Appendix: Sheath thickness under a slow voltage pulse, from a two-level model

A.1 Premises and conventions

A flat wafer is held at the potential −V(t) with respect to a plasma, V(t) > 0. The plasma contains one species of singly charged positive ion, of mass M and uniform density n₀. The ions outside the sheath are at rest, so there is no Bohm drift towards the wafer. The electrons have zero temperature and are absent from the sheath. The ions cross the sheath without collisions. SI units are used, e is the positive elementary charge, and s(t) is the distance from the wafer to the sheath edge. A dose is a number of ions per unit area.

The waveform is slow in this sense: at each instant the ions in the sheath have the steady profile that belongs to the present values of V and s. Section A.5 turns this premise into two dimensionless measures.

Under these premises the sheath thickness obeys

s³(t) = s³(t₁) + K ∫ V^(3/2) dt′, with t′ from t₁ to t,
K = [4ε₀/(3en₀)] (2e/M)^(1/2),   (A1)

and the dose uncovered by the moving edge since t₁ is

D(t) = n₀ [s(t) − s(t₁)].   (A2)

The smallest waveform with a history has two voltage levels. It is solved below by algebra alone, and a half-sine pulse is then reduced to it.

A.2 The rate equation

Let z be the distance from the sheath edge towards the wafer, and let Φ(z) be the drop in potential from the edge to z. Then Φ(0) = 0 and Φ(s) = V. The field vanishes at the edge, so Φ′(0) = 0. An ion that starts from rest has the speed v = (2eΦ/M)^(1/2), and the ion current density J = env does not depend on z. Poisson's equation becomes

Φ″ = en/ε₀ = (J/ε₀) (M/2e)^(1/2) Φ^(−1/2).

Multiplication by Φ′ and integration from the edge give

(Φ′)² = (4J/ε₀) (M/2e)^(1/2) Φ^(1/2).

The square root of this equation separates, and a second integration gives

(4/3) Φ^(3/4) = (4J/ε₀)^(1/2) (M/2e)^(1/4) z.

At z = s this is the Child law,

J = (4/9) ε₀ (2e/M)^(1/2) V^(3/2)/s²,   (A3)

with the profile Φ = V (z/s)^(4/3).

When the edge recedes by ds, it uncovers n₀ ds ions per unit area. These ions supply the current, so en₀ ds/dt = J. With (A3),

s² ds/dt = (K/3) V^(3/2).   (A4)

The left side is one third of the time derivative of s³. Hence s³ grows at the rate KV^(3/2), whatever the present thickness is.

A.3 One level, two levels, many levels

Let V have the constant value V_a during a time t_a. Equation (A4) then gives

s³(after) = s³(before) + K V_a^(3/2) t_a.   (A5)

Let a second level V_b follow during a time t_b. The thickness is continuous, so the end value of the first step is the start value of the second:

s³(end) = s³(t₁) + K [V_a^(3/2) t_a + V_b^(3/2) t_b].   (A6)

This is the general statement (A1) for a two-level waveform, obtained without an integral over a variable voltage. The bracket is a sum, so the two levels may be exchanged without a change in the final thickness. By (A5), the thickness at the moment of the switch depends on the order unless V_a^(3/2) t_a = V_b^(3/2) t_b.

For N levels the same step is repeated N times and the intermediate cubes cancel. The result is s³(t₁) plus K times the sum of V_k^(3/2) t_k. For a continuous waveform, the sum tends to the integral in (A1) as the longest step tends to zero.

A jump between two levels is not slow. In the two-level model, (A4) is imposed at all times, the jump included. The model therefore tests the integration of the rate equation, while the slow half-sine below carries the plasma premises.

A.4 The half-sine pulse

The pulse is V(t) = V₀ sin θ with θ = πt/T and 0 < t < T. The window runs from t₁ = T/4 to t₂ = 3T/4, so that V lies between V₀/√2 and V₀. Define

B = K V₀^(3/2) = [4ε₀/(3en₀)] (2e/M)^(1/2) V₀^(3/2),
a = BT/(πs₁³), with s₁ = s(t₁).

With x = cos θ, the integral of sin^(3/2) θ over θ becomes an integral of (1 − x²)^(1/4) over x. Its primitive that vanishes at x = 0 is

F(x) = x ₂F₁(−1/4, 1/2; 3/2; x²),

where ₂F₁ is the Gauss hypergeometric function. Since x falls as θ rises,

s(t) = s₁ {1 + a [F(1/√2) − F(cos θ)]}^(1/3).   (A7)

F is odd, so the bracket at t₂ is twice F(1/√2), that is, 1.347.

For the numbers, take a model nitrogen plasma whose ions are all N₂⁺, with M = 28.01 amu. The peak voltage is V₀ = 10 kV. The assumed parameters are the ion density n₀ = 10¹⁰ cm⁻³, the pulse length T = 20 µs and the starting thickness s₁ = 30 mm. They give B = 19.3 m³/s and a = 4.56. Equations (A7) and (A2) then yield the following values for the model.

t/T | V (kV) | s (mm) | D (cm⁻²) | ds/dt (km/s)
1/4 | 7.07 | 30 | 0 | 4.26
3/8 | 9.24 | 39.9 | 9.87 × 10⁹ | 3.60
1/2 | 10 | 47.9 | 1.79 × 10¹⁰ | 2.81
5/8 | 9.24 | 53.9 | 2.39 × 10¹⁰ | 1.97
3/4 | 7.07 | 57.8 | 2.78 × 10¹⁰ | 1.15

The edge continues to recede after the voltage peak, because (A4) makes ds/dt positive for every positive V. The first and last rows have the same voltage but different thicknesses: the thickness is set by the history of V and not by its present value.

The starting thickness is an assumed number, and its influence follows from (A1). For a fixed waveform, differentiation gives

∂s(t)/∂s₁ = [s₁/s(t)]².

At t₂ this factor is 0.270. A small change in s₁ thus reaches the final thickness reduced by this factor, and the uncovered dose changes by n₀{[s₁/s(t₂)]² − 1} per unit change in s₁. A thicker start means a smaller uncovered dose in the same window.

A.5 What slow means in this pulse

The speed at the wafer is v_w = (2e/M)^(1/2) V^(1/2). In the Child profile the ion speed is v_w (z/s)^(2/3), so the transit time is

τ = ∫ dz/[v_w (z/s)^(2/3)] = 3s/v_w, with z from 0 to s.

The first measure is the fractional growth of the sheath in one transit time at the present rate. From (A4),

g = (τ/s) ds/dt = 4ε₀V/(3en₀s²).   (A8)

The second measure is the fractional change of the voltage in the same time,

q = τ |dV/dt|/V = (πτ/T) |cot θ|.   (A9)

The steady profile requires g ≪ 1 and q ≪ 1. The first condition also justifies the start from rest at a moving edge, because the edge speed is (ds/dt)/v_w = g/3 in units of the speed at the wafer. The model pulse gives:

t/T | τ (µs) | g | q
1/4 | 0.408 | 0.0579 | 0.0641
3/8 | 0.474 | 0.0428 | 0.0308
1/2 | 0.547 | 0.0321 | 0
5/8 | 0.641 | 0.0234 | 0.0417
3/4 | 0.785 | 0.0156 | 0.123

All entries for g and q lie below 1/6.

The two measures also show why the window leaves out the ends of the pulse. Suppose (A4) is started at t = 0 with s = 0. For small t the voltage is proportional to t, so s³ is proportional to t^(5/2), and g varies as V/s², that is, as t^(−2/3). It diverges at the start. Near t = T the thickness is finite, V is proportional to T − t, and τ varies as V^(−1/2). Hence q varies as (T − t)^(−3/2) and diverges at the end.

A.6 Reduction of the half-sine to two levels

By (A1), the waveform enters the final thickness through one number, the integral of V^(3/2). A two-level waveform with the same integral, the same window and the same s₁ therefore ends at the same thickness and has uncovered the same dose.

Take the two extreme voltages of the window as levels, V₀/√2 and V₀. The window lasts T/2, and the mean of (V/V₀)^(3/2) over it is

m = (4/π) F(1/√2) = 0.8574.

Let λ = (1/√2)^(3/2) be the value of (V/V₀)^(3/2) at the lower level, and let f be the fraction of the window spent at V₀. Equality of the integrals requires f + (1 − f)λ = m, so

f = (m − λ)/(1 − λ) = 0.6481.   (A10)

Since (V/V₀)^(3/2) lies between λ and 1 throughout the window, so does m, and f lies between 0 and 1. The dwell times are 3.52 µs at the lower level and 6.48 µs at the upper one.

The two orders of the levels, worked out step by step with (A5), compare with the half-sine as follows.

Waveform | s at the switch (mm) | s at t₂ (mm)
Lower level first | 40.71 | 57.77
Upper level first | 53.41 | 57.77
Half-sine, (A7) | no switch | 57.77

The final thicknesses agree, as the general statement demands. The intermediate ones differ, because the partial integrals of V^(3/2) differ. The equality thus belongs to the ends of the window and not to each instant within it.

The three thickness curves separate after t₁ and meet again at t₂, and in between the half-sine runs below the curve with the upper level first and above the one with the lower level first. Plotted is s(t) over the window from T/4 to 3T/4 for N₂⁺ ions, with V₀ = 10 kV, n₀ = 10¹⁰ cm⁻³, T = 20 µs and s₁ = 30 mm held fixed.

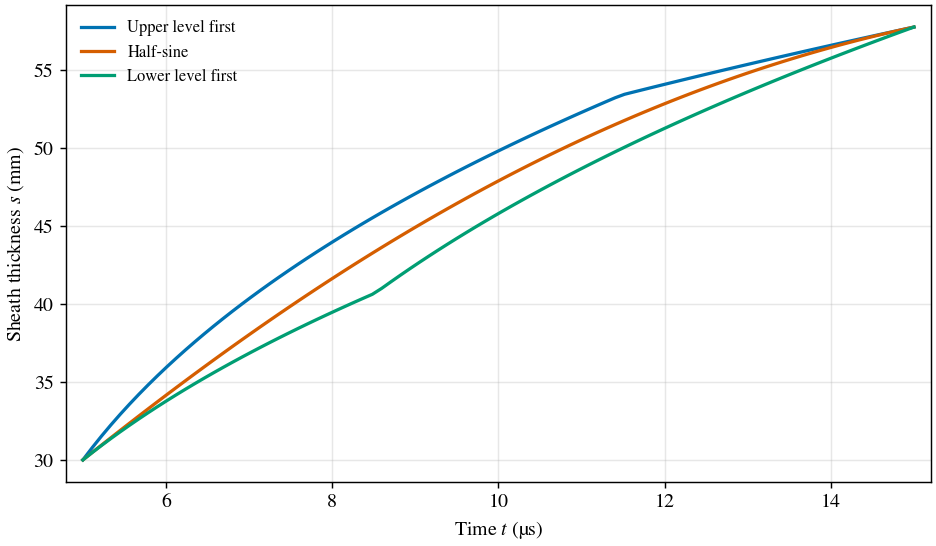

The mean voltage is not an equivalent level. Over the window the mean of V is (2√2/π)V₀. The function V^(3/2) is convex, so by Jensen's inequality the mean of V^(3/2) exceeds the 3/2 power of the mean voltage for this varying waveform. A constant voltage equal to the mean therefore leaves the sheath too thin at t₂, in the present case by 0.0598 mm. The constant voltage that does reproduce the final thickness is m^(2/3)V₀ = 9.025 kV, compared with a mean of 9.003 kV.

A.7 Uncovered dose and delivered dose

The uncovered dose counts ions that the edge has passed. The delivered dose counts ions that have reached the wafer. Their difference is the change in the number of ions in transit.

Integration of Poisson's equation across the sheath gives the number in transit per unit area,

N = ε₀Φ′(s)/e = 4ε₀V/(3es).   (A11)

Conservation of ions gives the delivered dose since t₁ as

D_w(t) = n₀[s(t) − s₁] − [N(t) − N(t₁)].   (A12)

Equations (A8) and (A11) give N/(n₀s) = g. At leading order in the slow premise the transit term is dropped, and D_w = D.

For the window of Section A.4, N evaluated on the Child profile falls from 1.74 × 10⁹ cm⁻² to 9.02 × 10⁸ cm⁻². The voltage is the same at both ends, while the sheath is thicker at the second, so (A11) requires this fall. The ions released from transit amount to 3.01 % of the uncovered dose. This percentage measures the transit term on the leading-order profile. It is not a complete first-order correction, since s(t) itself was obtained at leading order.

Each N₂⁺ ion carries two nitrogen atoms. The uncovered dose of 2.78 × 10¹⁰ cm⁻² in ions is therefore 5.55 × 10¹⁰ cm⁻² in atoms.

A.8 The premise of zero drift

Let the ions outside the sheath move towards the wafer with a constant speed u ≥ 0. The edge then meets n₀(ds/dt + u) ions per unit area and time. If the Child law is kept, (A4) becomes

ds/dt = KV^(3/2)/(3s²) − u.   (A13)

Let δ be the thickness without drift minus the thickness with drift, both started from s₁. At δ = 0 its rate of change is u, so δ does not become negative. For δ ≥ 0 the driftless sheath is at least as thick, and its Child term is no larger than that of the sheath with drift. Hence dδ/dt ≤ u and

0 ≤ δ(t) ≤ u(t − t₁),   (A14)

as long as the sheath with drift has a positive thickness. To keep δ below 1 mm throughout the window of length T/2, it suffices that u is below 100 m/s. This bound concerns the edge position. The ion supply also contains the inflow n₀u, so the dose supplied to the sheath with drift is n₀[s(t) − s₁ + u(t − t₁)].

A.9 Comparison with the general statement

The two-level model contains each element of (A1). The factor K comes from the Child law and the sweep of the edge. The cube comes from the factor s² in (A4). The integral is the limit of the sum that the levels build up. Three consequences hold for every waveform that meets the premises of Section A.1.

First, a reordering of the parts of a waveform within a fixed window leaves the final thickness and the uncovered dose unchanged, provided that the joined waveform is still slow.

Second, a known edge motion determines the voltage. Equation (A4) gives V = [3s²(ds/dt)/K]^(2/3).

Third, when s³(t) ≫ s₁³, the thickness scales as V₀^(1/2) n₀^(−1/3) M^(−1/6) for a fixed pulse shape and duration. The uncovered dose then scales as V₀^(1/2) n₀^(2/3) M^(−1/6), provided also that s(t) ≫ s₁. In that limit an eightfold density halves the thickness and multiplies the uncovered dose by four.